# Appendix. Size shift of the reduction limit of a whole oxide particle

## Premises and conventions

An oxide MO is reduced to its metal M by the reaction

$$\mathrm{MO(s)+H_2(g)\rightarrow M(s)+H_2O(g)},$$

and the gas composition is described by the ratio $q=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$. Gibbs energy changes are counted as products minus reactants, so a negative change favours reduction. The *reduction limit* is the value of $q$ at which complete conversion of the oxide to metal leaves the Gibbs energy of solid and gas together unchanged. The results hold under four premises.

1. The gas is an ideal mixture and acts as a reservoir: the temperature $T$, the total pressure and the partial pressures stay fixed while a particle reacts.
2. Both solids are pure, stoichiometric and incompressible. Their molar volumes are $V_{\mathrm M}$ and $V_{\mathrm{MO}}$, and their bulk molar Gibbs energies at the temperature and pressure of the gas are $g_{\mathrm M}$ and $g_{\mathrm{MO}}$.
3. A particle is an unsupported sphere. Its Gibbs energy is the bulk value plus its area times a surface Gibbs energy $\gamma>0$, which is isotropic and independent of radius and gas composition.
4. The metal atoms of a particle are conserved: none is lost to the gas or exchanged with neighbouring particles.

## Problem 1. The bulk limit

Find the reduction limit $q_{\mathrm b}$ of the bulk solids, and express the molar Gibbs energy of reaction at any $q$ through it.

**Solution.** An ideal gas $i$ has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, where $R$ is the gas constant and $p^\circ$ the standard pressure. One mole of gas is consumed and one is formed, so $p^\circ$ cancels from the logarithms:

$$\Delta g_{\mathrm b}=\Delta g^\circ+RT\ln q,\qquad \Delta g^\circ=g_{\mathrm M}+\mu^\circ_{\mathrm{H_2O}}-g_{\mathrm{MO}}-\mu^\circ_{\mathrm{H_2}}.$$

Setting $\Delta g_{\mathrm b}=0$ gives $\ln q_{\mathrm b}=-\Delta g^\circ/RT$. Eliminating $\Delta g^\circ$ then yields

$$\Delta g_{\mathrm b}=RT\ln\frac{q}{q_{\mathrm b}}. \tag{1}$$

The bulk metal is stable for $q<q_{\mathrm b}$, and the bulk oxide for $q>q_{\mathrm b}$.

## Problem 2. The surface term of one sphere

A sphere of radius $r$ contains $n$ moles of a solid with parameters $g$, $V$ and $\gamma$. Find its Gibbs energy per mole and its chemical potential, and relate the two.

**Solution.** The volume is $nV=4\pi r^3/3$, so the area is $A=4\pi r^2=3nV/r$. From $G=ng+\gamma A$ it follows that

$$\frac{G}{n}=g+\frac{3\gamma V}{r}. \tag{2}$$

The chemical potential is the derivative of $G$ with respect to $n$. Since $A\propto n^{2/3}$, we have $\mathrm dA/\mathrm dn=\frac{2}{3}\,\frac{A}{n}=\frac{2}{r}\,V$, and therefore

$$\mu=g+\frac{2\gamma V}{r}. \tag{3}$$

To relate the two, build the sphere up from zero size. When it contains $m$ moles its radius is $r(m/n)^{1/3}$, and the accumulated excess is

$$\int_0^n\frac{2\gamma V}{r}\left(\frac{m}{n}\right)^{-1/3}\mathrm dm=\frac{3n\gamma V}{r}.$$

The surface term of Eq. (3) thus belongs to the addition of an infinitesimal amount to an existing sphere. That of Eq. (2) belongs to the creation or removal of the whole sphere.

## Problem 3. The geometry of conversion

An oxide sphere of radius $r_{\mathrm{MO}}$ becomes one metal sphere. Find the radius and the area of the product in terms of $\nu=V_{\mathrm M}/V_{\mathrm{MO}}$.

**Solution.** Each formula unit of MO supplies one metal atom. By premise 4 both spheres contain the same amount,

$$n=\frac{4\pi r_{\mathrm{MO}}^3}{3V_{\mathrm{MO}}}=\frac{4\pi r_{\mathrm M}^3}{3V_{\mathrm M}}.$$

Hence

$$r_{\mathrm M}=r_{\mathrm{MO}}\,\nu^{1/3},\qquad A_{\mathrm M}=A_{\mathrm{MO}}\,\nu^{2/3}. \tag{4}$$

## Problem 4. The limit for the whole particle

(a) Find the reduction limit $q_{\mathrm s}$ of the particle relative to $q_{\mathrm b}$. (b) Determine the sign of the shift. (c) For a fixed gas composition, find the radius at which the stable state changes.

**Solution.** (a) Complete conversion turns $n$ moles of oxide into metal, removes the oxide surface and creates the metal surface. Equations (1) and (2) give

$$\frac{\Delta G}{n}=RT\ln\frac{q}{q_{\mathrm b}}+\frac{3\gamma_{\mathrm M}V_{\mathrm M}}{r_{\mathrm M}}-\frac{3\gamma_{\mathrm{MO}}V_{\mathrm{MO}}}{r_{\mathrm{MO}}}. \tag{5}$$

The condition $\Delta G=0$ at $q=q_{\mathrm s}$ gives the size shift of the reduction limit:

$$\boxed{\ln\frac{q_{\mathrm s}}{q_{\mathrm b}}=-\frac{3}{RT}\left(\frac{\gamma_{\mathrm M}V_{\mathrm M}}{r_{\mathrm M}}-\frac{\gamma_{\mathrm{MO}}V_{\mathrm{MO}}}{r_{\mathrm{MO}}}\right),\qquad r_{\mathrm M}=r_{\mathrm{MO}}\left(\frac{V_{\mathrm M}}{V_{\mathrm{MO}}}\right)^{1/3}} \tag{6}$$

Equation (5) can now be written $\Delta G=nRT\ln(q/q_{\mathrm s})$, so reduction of the particle is favoured for $q<q_{\mathrm s}$. The ratio $q_{\mathrm s}/q_{\mathrm b}$ does not contain $\Delta g^\circ$.

(b) By Eq. (4), $V_{\mathrm M}/r_{\mathrm M}=\nu^{2/3}V_{\mathrm{MO}}/r_{\mathrm{MO}}$. Equation (6) then takes the form

$$\ln\frac{q_{\mathrm s}}{q_{\mathrm b}}=\frac{\ell}{r_{\mathrm{MO}}},\qquad \ell=\frac{3V_{\mathrm{MO}}}{RT}\left(\gamma_{\mathrm{MO}}-\nu^{2/3}\gamma_{\mathrm M}\right). \tag{7}$$

The length $\ell$ carries the sign of the shift, which is the same at every radius. If $\gamma_{\mathrm{MO}}>\nu^{2/3}\gamma_{\mathrm M}$, conversion lowers the surface energy of the particle and the limit moves to wetter gas. If the inequality is reversed, the particle needs drier gas than the bulk. For equal surface Gibbs energies the shift is positive when $\nu<1$, because the area shrinks on reduction.

(c) Equations (5) and (7) give $\Delta G/nRT=\ln(q/q_{\mathrm b})-\ell/r_{\mathrm{MO}}$. When $\ell$ and $\ln(q/q_{\mathrm b})$ have the same sign, this vanishes at the oxide radius

$$r^*=\frac{\ell}{\ln(q/q_{\mathrm b})}. \tag{8}$$

For $\ell>0$ and $q>q_{\mathrm b}$, particles with $r_{\mathrm{MO}}<r^*$ are stable as metal in a gas in which the bulk is stable as oxide. For $\ell<0$ and $q<q_{\mathrm b}$, particles with $r_{\mathrm{MO}}<r^*$ are stable as oxide in a gas in which the bulk is stable as metal.

## Problem 5. Partial conversion

Suppose that a fraction $x$ of the particle's metal atoms forms a separate metal sphere, while the rest remains an oxide sphere. Find the gas ratio $q_x$ at which this state is stationary. Relate $q_x$ to Eq. (6), and decide whether such a state can be stable.

**Solution.** Let $r_{\mathrm M}$ and $r_{\mathrm{MO}}$ keep their meaning as the radii of the complete spheres, and write $\Sigma_j=4\pi r_j^2\gamma_j=3n\gamma_jV_j/r_j$ for their surface energies. The radii in the intermediate state are $r_{\mathrm M}x^{1/3}$ and $r_{\mathrm{MO}}(1-x)^{1/3}$. Relative to the initial oxide particle,

$$\Delta G(x)=nxRT\ln\frac{q}{q_{\mathrm b}}+\Sigma_{\mathrm M}x^{2/3}+\Sigma_{\mathrm{MO}}\left[(1-x)^{2/3}-1\right]. \tag{9}$$

The derivative with respect to $x$ vanishes at $q=q_x$, where

$$\ln\frac{q_x}{q_{\mathrm b}}=-\frac{2}{RT}\left[\frac{\gamma_{\mathrm M}V_{\mathrm M}}{r_{\mathrm M}x^{1/3}}-\frac{\gamma_{\mathrm{MO}}V_{\mathrm{MO}}}{r_{\mathrm{MO}}(1-x)^{1/3}}\right]. \tag{10}$$

This is the balance of the chemical potentials of Eq. (3) at the current radii. The integrals of $x^{-1/3}$ and $(1-x)^{-1/3}$ from 0 to 1 both equal $3/2$, so

$$\int_0^1\ln\frac{q_x}{q_{\mathrm b}}\,\mathrm dx=\ln\frac{q_{\mathrm s}}{q_{\mathrm b}}.$$

The shift for the whole particle is therefore the mean of Eq. (10) over the conversion.

Stability follows from the second derivative of Eq. (9):

$$\frac{\mathrm d^2\Delta G}{\mathrm dx^2}=-\frac29\left[\Sigma_{\mathrm M}x^{-4/3}+\Sigma_{\mathrm{MO}}(1-x)^{-4/3}\right]<0.$$

The stationary state is a maximum, and at any $q$ the lowest Gibbs energy on this path lies at $x=0$ or $x=1$. At $q=q_{\mathrm s}$ we have $nRT\ln(q_{\mathrm s}/q_{\mathrm b})=\Sigma_{\mathrm{MO}}-\Sigma_{\mathrm M}$, and Eq. (9) becomes

$$\Delta G(x)=\Sigma_{\mathrm M}\left[x^{2/3}-x\right]+\Sigma_{\mathrm{MO}}\left[(1-x)^{2/3}-(1-x)\right].$$

Both brackets vanish at the ends and are positive between them. Equation (6) thus marks the gas composition at which two end states, separated on this path by a barrier, exchange stability.

## Problem 6. ZnO particles in H₂–H₂O

Compare ZnO spheres of diameter 15 nm with solid Zn spheres in an H₂–H₂O process gas at 600 K. The compiled room-temperature lattice constants of wurtzite ZnO are $a$ = 3.25 Å and $c$ = 5.207 Å (listed by arXiv:1206.3780); take them to apply unchanged at the process temperature.

Complete the model with three assumed parameters: a molar volume of the metal $V_{\mathrm M}$ = 9 cm³/mol, and surface Gibbs energies $\gamma_{\mathrm{MO}}$ = 1.2 J/m² and $\gamma_{\mathrm M}$ = 0.8 J/m². The results that rest on them are those of the model, not of real ZnO and Zn.

(a) Find the shift of the reduction limit and its dependence on diameter. (b) Find the stable state in a gas with $q/q_{\mathrm b}$ = 1.5. (c) Find how the shift depends on the assumed surface Gibbs energy of the oxide.

**Solution.** (a) The hexagonal cell has the volume $(\sqrt3/2)a^2c$ and holds two formula units. With the Avogadro constant $N_{\mathrm A}$, the molar volume is $V_{\mathrm{MO}}=(\sqrt3/4)N_{\mathrm A}a^2c$ = 14.34 cm³/mol, so that $\nu$ = 0.628. The oxide radius is $r_{\mathrm{MO}}$ = 7.5 nm, and Eq. (4) gives $r_{\mathrm M}$ = 6.42 nm.

The molar surface terms are $3\gamma_{\mathrm{MO}}V_{\mathrm{MO}}/r_{\mathrm{MO}}$ = 6.88 kJ/mol and $3\gamma_{\mathrm M}V_{\mathrm M}/r_{\mathrm M}$ = 3.36 kJ/mol. Conversion therefore releases 3.52 kJ/mol of surface energy, while $RT$ = 4.99 kJ/mol. Equation (6) gives

$\ln(q_{\mathrm s}/q_{\mathrm b})$ = 0.706, or $q_{\mathrm s}/q_{\mathrm b}$ = 2.03.

The model particle is stable as metal up to a steam-to-hydrogen ratio 2.03 times the bulk limit. The length in Eq. (7) is $\ell$ = 5.29 nm, which fixes the shift at other diameters:

| Oxide diameter (nm) | Metal diameter (nm) | $\ln(q_{\mathrm s}/q_{\mathrm b})$ | $q_{\mathrm s}/q_{\mathrm b}$ |
|---|---|---|---|
| 5 | 4.28 | 2.12 | 8.31 |
| 10 | 8.56 | 1.06 | 2.88 |
| 15 | 12.8 | 0.706 | 2.03 |
| 30 | 25.7 | 0.353 | 1.42 |
| 60 | 51.4 | 0.176 | 1.19 |

Since the logarithm is inversely proportional to the diameter, halving the diameter squares the factor $q_{\mathrm s}/q_{\mathrm b}$.

(b) By Eq. (1), reducing the bulk oxide in this gas changes the Gibbs energy by 2.02 kJ/mol. This is positive, so the bulk stays oxide. For the particle, Eq. (5) gives −1.50 kJ/mol, which is negative, so the metal sphere is the stable state. By Eq. (8), the same holds for all oxide diameters below $2r^*$ = 26.1 nm.

The change of stable state at $2r^*$ appears as a crossing when the limit $q_{\mathrm s}/q_{\mathrm b}$ of Eq. (7) is plotted against the oxide diameter, here at 600 K with the assumed $V_{\mathrm M}$, $\gamma_{\mathrm{MO}}$ and $\gamma_{\mathrm M}$. The model particle is stable as metal below the curve and as oxide above it. The curve falls towards the bulk limit as the diameter grows, and passes through the gas ratio $q/q_{\mathrm b}$ = 1.5 at 26.1 nm.

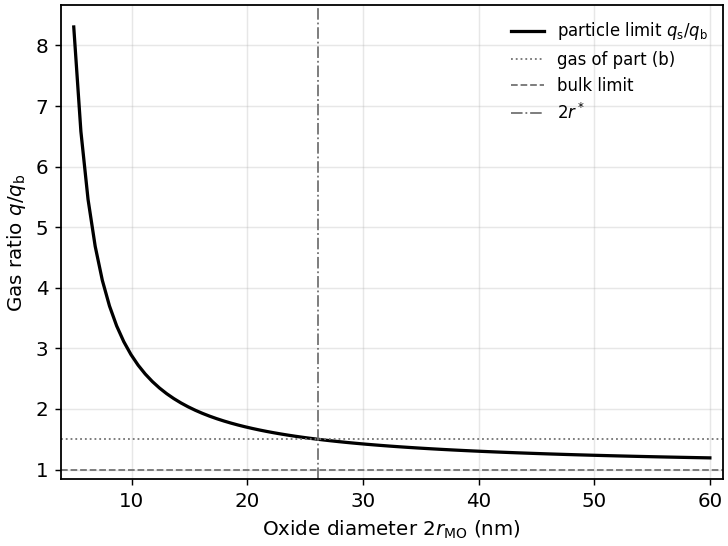

(c) The logarithm in Eq. (7) is linear in $\gamma_{\mathrm{MO}}$, with slope $3V_{\mathrm{MO}}/(RT\,r_{\mathrm{MO}})$ = 1.15 m²/J. Raising $\gamma_{\mathrm{MO}}$ by 0.1 J/m² multiplies $q_{\mathrm s}/q_{\mathrm b}$ by 1.12. The shift vanishes at $\gamma_{\mathrm{MO}}=\nu^{2/3}\gamma_{\mathrm M}$ = 0.586 J/m². The assumed value lies above this threshold, so the reduction limit of the 15 nm model particles lies on the wetter side of the bulk limit.